\section*{Can the image keep up? SiH$_4$ above an aluminium electrode}

An ideal metal holds its surface at zero potential at every instant. This guide derives the attraction of a nonpolar molecule under that assumption, then gives the metal a finite response frequency. Energies are relative to infinite separation, and $z$ is the height above a sharp, flat metal boundary. The molecule is a point dipole with $\langle\mathbf d\rangle=0$ and isotropic fluctuations, and retardation is left out.

\subsection*{Step 1: the instantaneous image}

Let the surface normal be the third axis. A dipole $(d_x,d_y,d_z)$ at height $z$ has the image $(-d_x,-d_y,d_z)$ at depth $z$, since the two potentials then cancel on the surface. The image field grows in proportion to the dipole, so the energy is half the dipole--image interaction:
\begin{equation}
U(\mathbf d)=-\frac{d_x^2+d_y^2+2d_z^2}{64\pi\varepsilon_0z^3}
\equiv-\sum_i K_i d_i^2 ,
\end{equation}
with $K_x=K_y=1/(64\pi\varepsilon_0z^3)$ and $K_z=2K_x$.

\textbf{Predict.} What does isotropy do to the sum?

Each component has $\langle d_i^2\rangle=\langle d^2\rangle/3$, and the weights $1+1+2$ add to 4. Hence
\begin{equation}
V_0=-\frac{\langle d^2\rangle}{48\pi\varepsilon_0z^3}.
\end{equation}

The assumption entered when the static energy $U(\mathbf d)$ was averaged over a \emph{fluctuating} dipole. That step lets the image follow every fluctuation without delay.

\subsection*{Step 2: a metal with its own frequency}

Replace the ideal metal by a lossless Drude metal, $\varepsilon(\omega)=1-\omega_p^2/\omega^2$. Its unretarded surface modes against vacuum satisfy $\varepsilon=-1$, so they all have the frequency $\omega_s=\omega_p/\sqrt2$. With mode operators $b_q$, the coupling to the molecule is
\begin{equation}
H'=-\sum_q\left(\mathbf d\cdot\mathbf f_q\,b_q+\mathbf d\cdot\mathbf f_q^{*}\,b_q^\dagger\right),
\end{equation}
where $\mathbf f_q$ is the field amplitude of mode $q$ at the molecule.

First hold $\mathbf d$ fixed. Each mode is then a displaced oscillator, and its energy falls by $|\mathbf d\cdot\mathbf f_q|^2/(\hbar\omega_s)$. For a static dipole the Drude metal acts as a perfect conductor, because $(\varepsilon-1)/(\varepsilon+1)\to1$ as $\omega\to0$. The total must therefore equal $U(\mathbf d)$:
\begin{equation}
\sum_q|\mathbf d\cdot\mathbf f_q|^2=\hbar\omega_s\sum_iK_id_i^2 .
\end{equation}
This fixes the coupling strengths that the next step needs.

\textbf{Predict.} Now let the molecule fluctuate, with all its dipole transitions at one frequency $\omega_0$. Which energy denominator replaces $\hbar\omega_s$?

The coupling takes the joint ground state to a state with one molecular excitation \emph{and} one surface quantum. The denominator is $\hbar(\omega_0+\omega_s)$. Second-order perturbation theory, with $\langle d_id_j\rangle=\delta_{ij}\langle d^2\rangle/3$, gives
\begin{equation}
V=-\frac{\hbar\omega_s}{\hbar(\omega_0+\omega_s)}\sum_iK_i\frac{\langle d^2\rangle}{3}
=\frac{V_0}{1+r},\qquad r=\frac{\omega_0}{\omega_s}.
\end{equation}
The ideal metal is the limit $r\to0$ at fixed $\langle d^2\rangle$.

\subsection*{Step 3: the first correction}

Expanding in $r$ gives
\begin{equation}
V=V_0\left(1-r+\frac{r^2}{1+r}\right).
\end{equation}
The first correction is
\begin{equation}
\Delta V=-rV_0=+\frac{\langle d^2\rangle}{48\pi\varepsilon_0z^3}\,\frac{\omega_0}{\omega_s}.
\end{equation}
It is positive, so it weakens the attraction. The last term in the bracket is the whole remainder.

\subsection*{Step 4: its size in the setting}

Take a model of SiH$_4$ above aluminium with an assumed molecular excitation energy $\hbar\omega_0=$ 12~eV, an assumed surface-mode energy $\hbar\omega_s=$ 10~eV and an assumed root-mean-square dipole $\sqrt{\langle d^2\rangle}=$ 12~D. The height is 0.4~nm.

\textbf{Predict.} Is the first correction enough here? Compare the two energies before reading on.

The ratio is $r=$ 1.20, so the first correction amounts to 120\% of $|V_0|$. Since $r>1$, it exceeds the attraction it corrects and turns the estimate into a repulsion. The closed form stays attractive for every positive $r$, so it has to be used instead.

\begin{center}
\begin{tabular}{lr}
Treatment & Energy (meV)\\ \hline
Ideal metal, $V_0$ & −117\\
First correction included, $V_0(1-r)$ & 23.4\\
Closed form, $V_0/(1+r)$ & −53.2
\end{tabular}
\end{center}

In this model the finite response of the metal removes 54.5\% of the ideal attraction. The percentage does not depend on $z$ or $\langle d^2\rangle$, because both cancel in $V/V_0$.

\textbf{Last prediction.} How low must $\hbar\omega_0$ be for the loss to fall to one tenth, with the same metal?

Set $r/(1+r)=1/10$. Then $r=1/9$, and $\hbar\omega_0=$ 1.11~eV. The image keeps up when the dipole fluctuates slowly compared with the surface modes.

The interaction energy divided by its ideal-metal value $V_0$ is plotted against $\hbar\omega_0$, with $\hbar\omega_s$ held at 10~eV. The closed form and the first correction nearly coincide at the one-tenth loss and separate as $\hbar\omega_0$ grows. The straight line crosses zero at $\omega_0=\omega_s$, beyond which it wrongly predicts repulsion, while the closed form stays attractive.

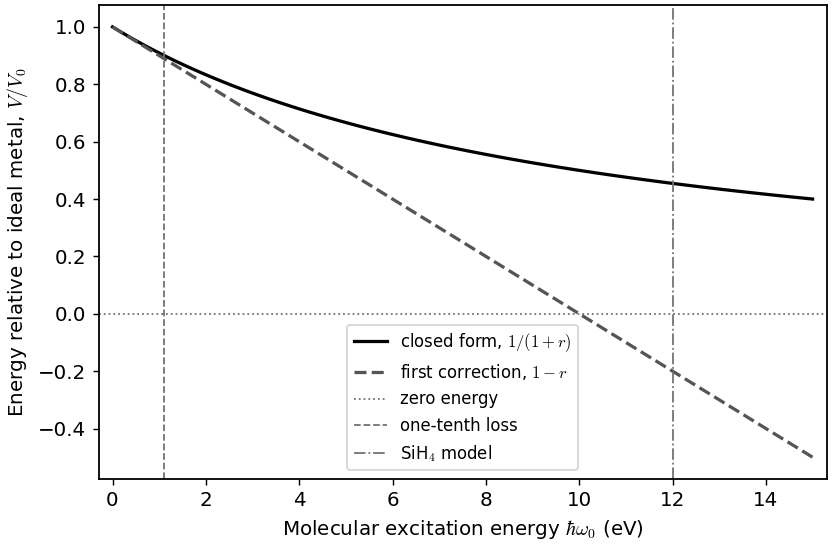

